\section*{Slater--Koster hybridisation of symmetry-adapted ligand orbitals}

In an octahedral cluster MX$_6$ each $d$ orbital of the metal M hybridises with one normalised combination of the $p$ orbitals of the ligands X, such as oxygen or fluorine. The coupling has magnitude $\sqrt3\,|(pd\sigma)|$ for $e_g$ orbitals and $2|(pd\pi)|$ for $t_{2g}$ orbitals. Hopping between neighbouring ligands separates the two kinds of combination by $2|(pp\sigma)-(pp\pi)|$. These results, and their counterparts for a square MX$_4$ plaquette, hold under the following premises.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Geometry.} M sits at the origin and the ligands at $R\mathbf n$. In the octahedron $\mathbf n$ runs over the six unit vectors $\pm\mathbf e_x,\pm\mathbf e_y,\pm\mathbf e_z$; in the plaquette it runs over $\pm\mathbf e_x,\pm\mathbf e_y$.

\item \emph{Basis.} M carries five real $d$ orbitals $|d_\alpha\rangle$ with a common radial function, and each ligand carries three $p$ orbitals. The symbol $|\mathbf n,\mathbf a\rangle$, linear in $\mathbf a$, denotes for a unit vector $\mathbf a$ the $p$ orbital on ligand $\mathbf n$ whose positive lobe points along $\mathbf a$. The basis is orthonormal, also between different sites. The one-electron Hamiltonian $h$ is real and independent of spin. Its on-site part is diagonal, with energy $\epsilon_p$ for every $p$ orbital and $\epsilon_\alpha$ for $d_\alpha$.

\item \emph{Two-centre hopping.} The hopping between two sites is invariant under rotations about the line joining them and under reflections in planes containing that line. It connects M with each ligand, and each ligand with its neighbours at distance $\sqrt2R$. Opposite ligands are not connected.

\item \emph{Signs.} Let $(\boldsymbol\xi,\boldsymbol\eta,\boldsymbol\zeta)$ be orthonormal axes, the same on both sites of a bond, with $\boldsymbol\zeta$ pointing from the site of the left-hand orbital to that of the right-hand one. The Slater--Koster integrals, which refer to electrons, are
\begin{equation}
\begin{aligned}
(pd\sigma)&=\langle p_\zeta|h|d_{3\zeta^2-r^2}\rangle, &
(pd\pi)&=\langle p_\xi|h|d_{\xi\zeta}\rangle,\\
(pp\sigma)&=\langle p_\zeta|h|p'_\zeta\rangle, &
(pp\pi)&=\langle p_\xi|h|p'_\xi\rangle,
\end{aligned}
\label{eq:sk}
\end{equation}
where the prime marks the second ligand. We write $t_{pp}=(pp\sigma)-(pp\pi)$.

\item \emph{Interaction.} The electron--electron interaction $H_{\rm int}$ is built from $d$ operators and is otherwise arbitrary.
\end{enumerate}

\subsection*{Statement}

There are five orthonormal ligand combinations $L_\alpha$, each transforming like its partner $d_\alpha$, in terms of which the cluster Hamiltonian is
\begin{equation}
\begin{aligned}
H={}&\sum_{\alpha,s}\Big[\epsilon_\alpha d^\dagger_{\alpha s}d_{\alpha s}
+(\epsilon_p+\lambda_\alpha t_{pp})L^\dagger_{\alpha s}L_{\alpha s}\\
&\qquad+T_\alpha\big(L^\dagger_{\alpha s}d_{\alpha s}+d^\dagger_{\alpha s}L_{\alpha s}\big)\Big]+H_{\rm int}+H_{\rm nb}.
\end{aligned}
\label{eq:H}
\end{equation}
Here $s$ is the spin, and $H_{\rm nb}$ describes the remaining, non-bonding ligand orbitals, which couple neither to the $d_\alpha$ nor to the $L_\alpha$. The coefficients are as follows.

\begin{center}
\begin{tabular}{lllcc}
\hline
Cluster & Symmetry & Orbitals $\alpha$ & $T_\alpha$ & $\lambda_\alpha$\\
\hline
MX$_6$ ($O_h$) & $e_g$ & $x^2-y^2$, $3z^2-r^2$ & $\sqrt3\,(pd\sigma)$ & $+1$\\
 & $t_{2g}$ & $xy$, $yz$, $zx$ & $2\,(pd\pi)$ & $-1$\\
\hline
MX$_4$ ($D_{4h}$) & $b_{1g}$ & $x^2-y^2$ & $\sqrt3\,(pd\sigma)$ & $+1$\\
 & $a_{1g}$ & $3z^2-r^2$ & $(pd\sigma)$ & $-1$\\
 & $b_{2g}$ & $xy$ & $2\,(pd\pi)$ & $-1$\\
 & $e_g$ & $yz$, $zx$ & $\sqrt2\,(pd\pi)$ & $0$\\
\hline
\end{tabular}
\end{center}

In the octahedron the two ligand levels therefore differ by
\begin{equation}
\epsilon_L(e_g)-\epsilon_L(t_{2g})=2\big[(pp\sigma)-(pp\pi)\big].
\label{eq:split}
\end{equation}
With the pair states $s_{ki}=|{-\mathbf e_i},\mathbf e_k\rangle-|\mathbf e_i,\mathbf e_k\rangle$, whose squared norm is 2, the octahedral combinations are
\begin{equation}
\begin{gathered}
L_{x^2-y^2}=\frac{s_{xx}-s_{yy}}{2},\qquad
L_{3z^2-r^2}=\frac{2s_{zz}-s_{xx}-s_{yy}}{2\sqrt3},\\
L_{xy}=\frac{s_{xy}+s_{yx}}{2},
\end{gathered}
\label{eq:Loct}
\end{equation}
and $L_{yz}$, $L_{zx}$ follow from $L_{xy}$ by cyclic permutation. In the plaquette $L_{x^2-y^2}$ and $L_{xy}$ are the same, while
\begin{equation}
L_{3z^2-r^2}=-\frac{s_{xx}+s_{yy}}{2},\qquad
L_{yz}=\frac{s_{zy}}{\sqrt2},\qquad
L_{zx}=\frac{s_{zx}}{\sqrt2}.
\label{eq:Lsq}
\end{equation}
The signs of $T_\alpha$ in the table belong to these phases. Replacing $L_\alpha$ by $-L_\alpha$ reverses $T_\alpha$ and leaves $|T_\alpha|$ and $\lambda_\alpha$ unchanged.

\subsection*{Proof}

\paragraph{Step 1: $d$ orbitals as matrices.}
A real $d$ orbital is specified by a real, symmetric, traceless $3\times3$ matrix $Q$ through
\begin{equation}
d_Q(\mathbf r)=f(r)\sqrt{\frac{15}{8\pi}}\;\hat{\mathbf r}\cdot Q\hat{\mathbf r},
\end{equation}
with $f$ the normalised radial function. The angular integral
\begin{equation}
\int\hat r_i\hat r_j\hat r_k\hat r_l\,d\Omega=\frac{4\pi}{15}\big(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\big)
\end{equation}
and $\mathrm{tr}\,Q=0$ give $\langle d_Q|d_{Q'}\rangle=\mathrm{tr}(QQ')$. The five orthonormal orbitals correspond to
\begin{equation}
\begin{gathered}
Q_{x^2-y^2}=\frac{\mathrm{diag}(1,-1,0)}{\sqrt2},\qquad
Q_{3z^2-r^2}=\frac{\mathrm{diag}(-1,-1,2)}{\sqrt6},\\
Q_{xy}=\frac{\mathbf e_x\mathbf e_y^T+\mathbf e_y\mathbf e_x^T}{\sqrt2},
\end{gathered}
\label{eq:Q}
\end{equation}
and the cyclic permutations of $Q_{xy}$. The cubic $e_g$ orbitals are thus the diagonal matrices, and the $t_{2g}$ orbitals are the matrices with zero diagonal.

\paragraph{Step 2: one metal--ligand bond.}
Axial symmetry conserves the angular momentum about $\boldsymbol\zeta$. The two $d$ orbitals with projection $\pm2$ therefore have no $p$ partner, and $d_{3\zeta^2-r^2}$ couples to $p_\zeta$. The reflection $\boldsymbol\xi\to-\boldsymbol\xi$ forbids the elements between $p_\xi$ and $d_{\eta\zeta}$ and between $p_\eta$ and $d_{\xi\zeta}$. A quarter turn about the bond shows that the two remaining $\pi$ elements both equal $(pd\pi)$.

The matrix of $d_{3\zeta^2-r^2}$ is $(3\boldsymbol\zeta\boldsymbol\zeta^T-1)/\sqrt6$, and that of $d_{\xi\zeta}$ is $(\boldsymbol\xi\boldsymbol\zeta^T+\boldsymbol\zeta\boldsymbol\xi^T)/\sqrt2$. By Step 1 the components of $d_Q$ along these orbitals are $\sqrt{3/2}\;\boldsymbol\zeta\cdot Q\boldsymbol\zeta$ and $\sqrt2\;\boldsymbol\xi\cdot Q\boldsymbol\zeta$. With the definitions (\ref{eq:sk}),
\begin{equation}
\begin{aligned}
\langle\mathbf n,\mathbf a|h|d_Q\rangle={}&\sqrt{\tfrac32}\,(pd\sigma)\,(\mathbf a\cdot\boldsymbol\zeta)(\boldsymbol\zeta\cdot Q\boldsymbol\zeta)\\
&+\sqrt2\,(pd\pi)\big[(\mathbf a\cdot\boldsymbol\xi)(\boldsymbol\xi\cdot Q\boldsymbol\zeta)+(\mathbf a\cdot\boldsymbol\eta)(\boldsymbol\eta\cdot Q\boldsymbol\zeta)\big].
\end{aligned}
\end{equation}
The bond axis runs from the ligand to the metal, so $\boldsymbol\zeta=-\mathbf n$. Completeness, $\boldsymbol\xi\boldsymbol\xi^T+\boldsymbol\eta\boldsymbol\eta^T=1-\mathbf n\mathbf n^T$, removes the transverse axes. The element becomes $\mathbf a\cdot\mathbf v_{\mathbf n}$, where
\begin{equation}
\mathbf v_{\mathbf n}=-\sqrt{\tfrac32}\,(pd\sigma)\,(\mathbf n\cdot Q\mathbf n)\,\mathbf n
-\sqrt2\,(pd\pi)\big[Q\mathbf n-(\mathbf n\cdot Q\mathbf n)\,\mathbf n\big].
\label{eq:v}
\end{equation}
If $h_{pd}$ denotes the part of $h$ that takes an electron from the metal to the ligands, then $h_{pd}|d_Q\rangle=\sum_{\mathbf n}|\mathbf n,\mathbf v_{\mathbf n}\rangle$.

\paragraph{Step 3: even ligand states as matrices.}
A general ligand state is $\sum_{\mathbf n}|\mathbf n,\mathbf w_{\mathbf n}\rangle$, with one vector $\mathbf w_{\mathbf n}$ per ligand. Inversion exchanges opposite ligands and reverses each $p$ orbital, so the state is even when $\mathbf w_{-\mathbf n}=-\mathbf w_{\mathbf n}$. Equation (\ref{eq:v}) has this property. An even state is fixed by the vectors on the positive half-axes, which we collect as the columns of a real matrix $W$. Then $\mathbf w_{\mathbf n}=W\mathbf n$ and
\begin{equation}
|W\rangle=\sum_{\mathbf n}|\mathbf n,W\mathbf n\rangle=-\sum_{k,i}W_{ki}\,s_{ki},\qquad
\langle W|W'\rangle=2\,\mathrm{tr}(W^TW').
\label{eq:W}
\end{equation}
The factor 2 counts the two ligands on each axis. In the plaquette the $z$ column of $W$ is set to zero. Both clusters are covered by the condition $W=W\Pi$, with $\Pi=1$ for the octahedron and $\Pi=\mathrm{diag}(1,1,0)$ for the plaquette.

A point-group operation is an orthogonal matrix $g$ that permutes the ligands and commutes with $\Pi$. It sends $Q$ to $gQg^T$ and $\mathbf w_{\mathbf n}$ to $g\mathbf w_{g^T\mathbf n}$, hence $W$ to $gWg^T$. The ligand state with $W$ proportional to $Q\Pi$ therefore transforms like $d_Q$: it is symmetry-adapted.

\paragraph{Step 4: the hybridisation strengths.}
For $\mathbf n=\mathbf e_i$ one has $\mathbf n\cdot Q\mathbf n=Q_{ii}$, and the square bracket in (\ref{eq:v}) is the $i$th column of $Q$ with its diagonal entry removed. The $\sigma$ term thus acts on the diagonal of $Q$ and the $\pi$ term on the off-diagonal entries. Each matrix in (\ref{eq:Q}) has entries of one kind, so
\begin{equation}
h_{pd}|d_\alpha\rangle=|{-Q_\alpha\Pi}\rangle\times
\begin{cases}
\sqrt{3/2}\,(pd\sigma), & \alpha=x^2-y^2,\ 3z^2-r^2,\\
\sqrt2\,(pd\pi), & \alpha=xy,\ yz,\ zx.
\end{cases}
\label{eq:image}
\end{equation}
These five ligand states are mutually orthogonal. For the two diagonal matrices, the $xx$ and $yy$ contributions to the trace in (\ref{eq:W}) cancel and the $zz$ contribution is zero. Any other pair of matrices has its non-zero entries in different positions.

The squared norm of $|{-Q_\alpha\Pi}\rangle$ is $2\nu_\alpha$, where $\nu_\alpha=\mathrm{tr}(\Pi Q_\alpha^2)$ is the sum of the squared entries in the retained columns of $Q_\alpha$. Normalisation gives
\begin{equation}
|L_\alpha\rangle=\frac{|{-Q_\alpha\Pi}\rangle}{\sqrt{2\nu_\alpha}},\qquad
h_{pd}|d_\alpha\rangle=T_\alpha|L_\alpha\rangle,
\label{eq:L}
\end{equation}
with
\begin{equation}
T_\alpha=\sqrt{3\nu_\alpha}\,(pd\sigma)\quad\text{or}\quad T_\alpha=2\sqrt{\nu_\alpha}\,(pd\pi)
\label{eq:T}
\end{equation}
for the first and second line of (\ref{eq:image}), respectively.

In the octahedron every $\nu_\alpha$ equals 1, so $T(e_g)=\sqrt3\,(pd\sigma)$ and $T(t_{2g})=2(pd\pi)$. In the plaquette $Q_{x^2-y^2}$ and $Q_{xy}$ lose no entry and keep $\nu=1$. The matrix $Q_{3z^2-r^2}$ loses its $zz$ entry, leaving $\nu=\frac16+\frac16=\frac13$ and $T(a_{1g})=(pd\sigma)$. The matrices $Q_{yz}$ and $Q_{zx}$ each lose one of two equal entries, leaving $\nu=\frac12$ and $T=\sqrt2\,(pd\pi)$. This proves the column $T_\alpha$ of the table. Inserting (\ref{eq:Q}) into (\ref{eq:L}) and expanding with (\ref{eq:W}) gives the combinations (\ref{eq:Loct}) and (\ref{eq:Lsq}).

\paragraph{Step 5: ligand--ligand hopping.}
Let $h_{pp}$ be the hopping between ligands. For neighbours $\mathbf n$ and $\mathbf m$ the bond direction is $\mathbf u=(\mathbf m-\mathbf n)/\sqrt2$. Resolving both $p$ orbitals along and across $\mathbf u$ gives
\begin{equation}
\langle\mathbf n,\mathbf a|h_{pp}|\mathbf m,\mathbf b\rangle
=(pp\pi)\,\mathbf a\cdot\mathbf b+t_{pp}\,(\mathbf a\cdot\mathbf u)(\mathbf b\cdot\mathbf u).
\label{eq:pp}
\end{equation}
Since $h_{pp}$ commutes with inversion, it maps an even state $|W\rangle$ to an even state $|W'\rangle$, and it suffices to find the new vector on each ligand $\mathbf e_i$. The neighbours of that ligand come in pairs $\pm\mathbf e_j$, $j\ne i$, carrying the vectors $\pm\mathbf b$ with $\mathbf b=W\mathbf e_j$. The first term of (\ref{eq:pp}) cancels within each pair. The second contributes
\begin{equation}
\begin{aligned}
&\frac{t_{pp}}{2}\Big\{(\mathbf e_j-\mathbf e_i)\big[(\mathbf e_j-\mathbf e_i)\cdot\mathbf b\big]
-(\mathbf e_j+\mathbf e_i)\big[(\mathbf e_j+\mathbf e_i)\cdot\mathbf b\big]\Big\}\\
&\qquad=-t_{pp}\big(W_{jj}\,\mathbf e_i+W_{ij}\,\mathbf e_j\big).
\end{aligned}
\end{equation}
Summing over the pairs, we obtain for each retained column $i$
\begin{equation}
W'_{ii}=t_{pp}\big(W_{ii}-\mathrm{tr}\,W\big),\qquad
W'_{ji}=-t_{pp}W_{ij}\quad(j\ne i).
\label{eq:map}
\end{equation}
This also holds in the plaquette, where the absent pair is represented by the zero column of $W$.

In the octahedron the $e_g$ matrices are diagonal and traceless, so (\ref{eq:map}) gives $W'=t_{pp}W$. The $t_{2g}$ matrices are symmetric with zero diagonal, so $W'=-t_{pp}W$. The difference of these eigenvalues is (\ref{eq:split}).

In the plaquette the $b_{1g}$ and $b_{2g}$ matrices are unchanged and keep the eigenvalues $+t_{pp}$ and $-t_{pp}$. The $a_{1g}$ matrix has $W_{xx}=W_{yy}$ and $\mathrm{tr}\,W=2W_{xx}$, which gives $W'=-t_{pp}W$. The two $e_g$ matrices have a single entry, $W_{zx}$ or $W_{zy}$. Neither occurs on the right of (\ref{eq:map}) for $i=x,y$, so $W'=0$. In every case
\begin{equation}
h_{pp}|L_\alpha\rangle=\lambda_\alpha t_{pp}|L_\alpha\rangle
\label{eq:eig}
\end{equation}
with the tabulated $\lambda_\alpha$.

\paragraph{Step 6: decoupling of the remaining orbitals.}
Complete the $L_\alpha$ to an orthonormal ligand basis by states $\chi$, thirteen in the octahedron and seven in the plaquette. Equations (\ref{eq:L}) and (\ref{eq:eig}) give
\begin{equation}
\begin{aligned}
\langle\chi|h|d_\alpha\rangle&=T_\alpha\langle\chi|L_\alpha\rangle=0,\\
\langle\chi|h|L_\alpha\rangle&=(\epsilon_p+\lambda_\alpha t_{pp})\langle\chi|L_\alpha\rangle=0.
\end{aligned}
\end{equation}
The change of ligand basis is orthogonal, so it preserves the fermion anticommutation relations. It does not touch the $d$ operators and hence leaves $H_{\rm int}$ unchanged. Collecting the terms that contain the $\chi$ into $H_{\rm nb}$ yields (\ref{eq:H}) and completes the proof.

\subsection*{Consequences}

The ligands act on the $d$ shell through the hybridisation function of an Anderson model. At complex energy $\omega$, equations (\ref{eq:L}) and (\ref{eq:eig}) reduce it to one pole per orbital:
\begin{equation}
\Lambda_{\alpha\beta}(\omega)=\langle d_\alpha|h_{pd}^\dagger(\omega-\epsilon_p-h_{pp})^{-1}h_{pd}|d_\beta\rangle
=\frac{T_\alpha^2\,\delta_{\alpha\beta}}{\omega-\epsilon_p-\lambda_\alpha t_{pp}}.
\end{equation}
For $H_{\rm int}=0$ the equation $\omega-\epsilon_\alpha=\Lambda_{\alpha\alpha}(\omega)$ gives the bonding and antibonding levels
\begin{equation}
\omega_\alpha^\pm=\frac{\epsilon_\alpha+\epsilon_p+\lambda_\alpha t_{pp}}{2}
\pm\sqrt{\frac{(\epsilon_\alpha-\epsilon_p-\lambda_\alpha t_{pp})^2}{4}+T_\alpha^2}.
\end{equation}

\subsection*{Illustration: a model of the NiF$_6$ octahedron in KNiF$_3$}

We represent the NiF$_6$ unit by a model with an assumed regular octahedral shape and the formal valences Ni$^{2+}$ and F$^-$. The reference configuration is then $d^8$ with filled ligand shells. The assumed two-centre integrals are $(pd\sigma)=-1.2$~eV, $(pd\pi)=0.5$~eV, $(pp\sigma)=0.6$~eV and $(pp\pi)=-0.1$~eV. All the numbers that follow are properties of this model. The table gives
\begin{equation}
|T(e_g)|=2.08\ \mathrm{eV},\qquad
|T(t_{2g})|=1\ \mathrm{eV},
\end{equation}
and by (\ref{eq:split}) F--F hopping places the $e_g$ ligand level $1.40$~eV above the $t_{2g}$ one.

We further assume a common bare level $\epsilon_\alpha=\epsilon_d$ and the interaction $H_{\rm int}=\frac12UN_d(N_d-1)$, where $N_d$ counts the $d$ electrons, with an assumed $U=7$~eV. Adding a ninth $d$ electron then costs $\epsilon_d+8U$, and adding a tenth costs $\epsilon_d+9U$. The charge-transfer energy $\Delta=\epsilon_d+8U-\epsilon_p$ is given the assumed value $6$~eV. Moving an electron from $L_\alpha$ into the $d^8$ shell costs $\Delta_\alpha=\Delta-\lambda_\alpha t_{pp}$, which is $\Delta_e=5.30$~eV for $e_g$ and $\Delta_t=6.70$~eV for $t_{2g}$.

This interaction conserves the number of electrons of each spin in each channel $(d_\alpha,L_\alpha)$. Place two holes of parallel spin in different channels $\alpha$ and $\beta$. The basis states result from applying $d_\alpha d_\beta$, $L_\alpha d_\beta$, $d_\alpha L_\beta$ and $L_\alpha L_\beta$ to the filled cluster. The commutator $[d^\dagger L,d]=-L$ shows that a hole hops with amplitude $-T$. With energies measured from the $d^8$ configuration, (\ref{eq:H}) becomes
\begin{equation}
H_{\alpha\beta}=\begin{pmatrix}
0&-T_\alpha&-T_\beta&0\\
-T_\alpha&\Delta_\alpha&0&-T_\beta\\
-T_\beta&0&\Delta_\beta&-T_\alpha\\
0&-T_\beta&-T_\alpha&\Delta_\alpha+\Delta_\beta+U
\end{pmatrix}.
\label{eq:two}
\end{equation}

For two $e_g$ holes, write $T=T(e_g)$. The antisymmetric combination of the two middle states decouples at energy $\Delta_e$, and the symmetric one couples to the first and last states with amplitude $-\sqrt2\,T$. The lowest energy $E_{ee}$ is therefore the lowest root of
\begin{equation}
E(E-\Delta_e)(E-2\Delta_e-U)=2T^2(2E-2\Delta_e-U),
\end{equation}
namely $E_{ee}=-1.387$~eV. The first and last rows of the eigenvalue equation fix the amplitudes of the configurations with eight, nine and ten $d$ electrons:
\begin{equation}
\frac{c_9}{c_8}=-\frac{E_{ee}}{\sqrt2\,T},\qquad
\frac{c_{10}}{c_9}=\frac{\sqrt2\,T}{2\Delta_e+U-E_{ee}}.
\end{equation}
The normalised weights are $0.814$, $0.181$ and $0.004$, so that $\langle N_d\rangle=8.19$.

For one $e_g$ and one $t_{2g}$ hole, the lowest eigenvalue of (\ref{eq:two}) is $E_{et}=-0.854$~eV. Moving a hole from an $e_g$ to a $t_{2g}$ channel thus costs
\begin{equation}
E_{et}-E_{ee}=0.533\ \mathrm{eV}.
\end{equation}
Because the bare $d$ levels are degenerate, this ligand-field splitting of the model arises from hybridisation. The same calculation with $t_{pp}=0$ gives $0.462$~eV, so F--F hopping, which lowers $\Delta_e$ and raises $\Delta_t$, increases the splitting by $15$ per cent.

The splitting falls as the charge-transfer energy grows and the ligand states mix less into the $d$ shell, and F--F hopping enlarges it over the whole range shown. The curves give $E_{et}-E_{ee}$ from (\ref{eq:two}) against $\Delta$ for $t_{pp}=0.70$~eV and for $t_{pp}=0$, with $(pd\sigma)=-1.2$~eV, $(pd\pi)=0.5$~eV and $U=7$~eV held fixed. The vertical line marks the assumed value $\Delta=6$~eV.

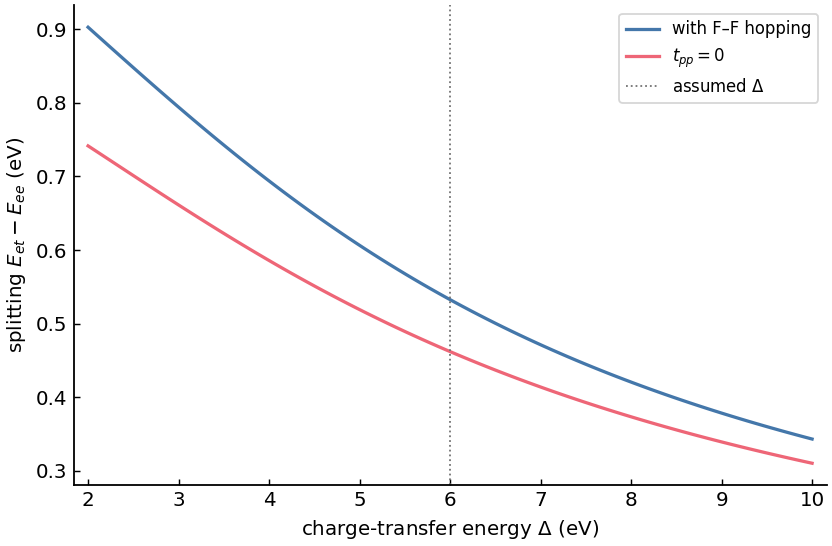

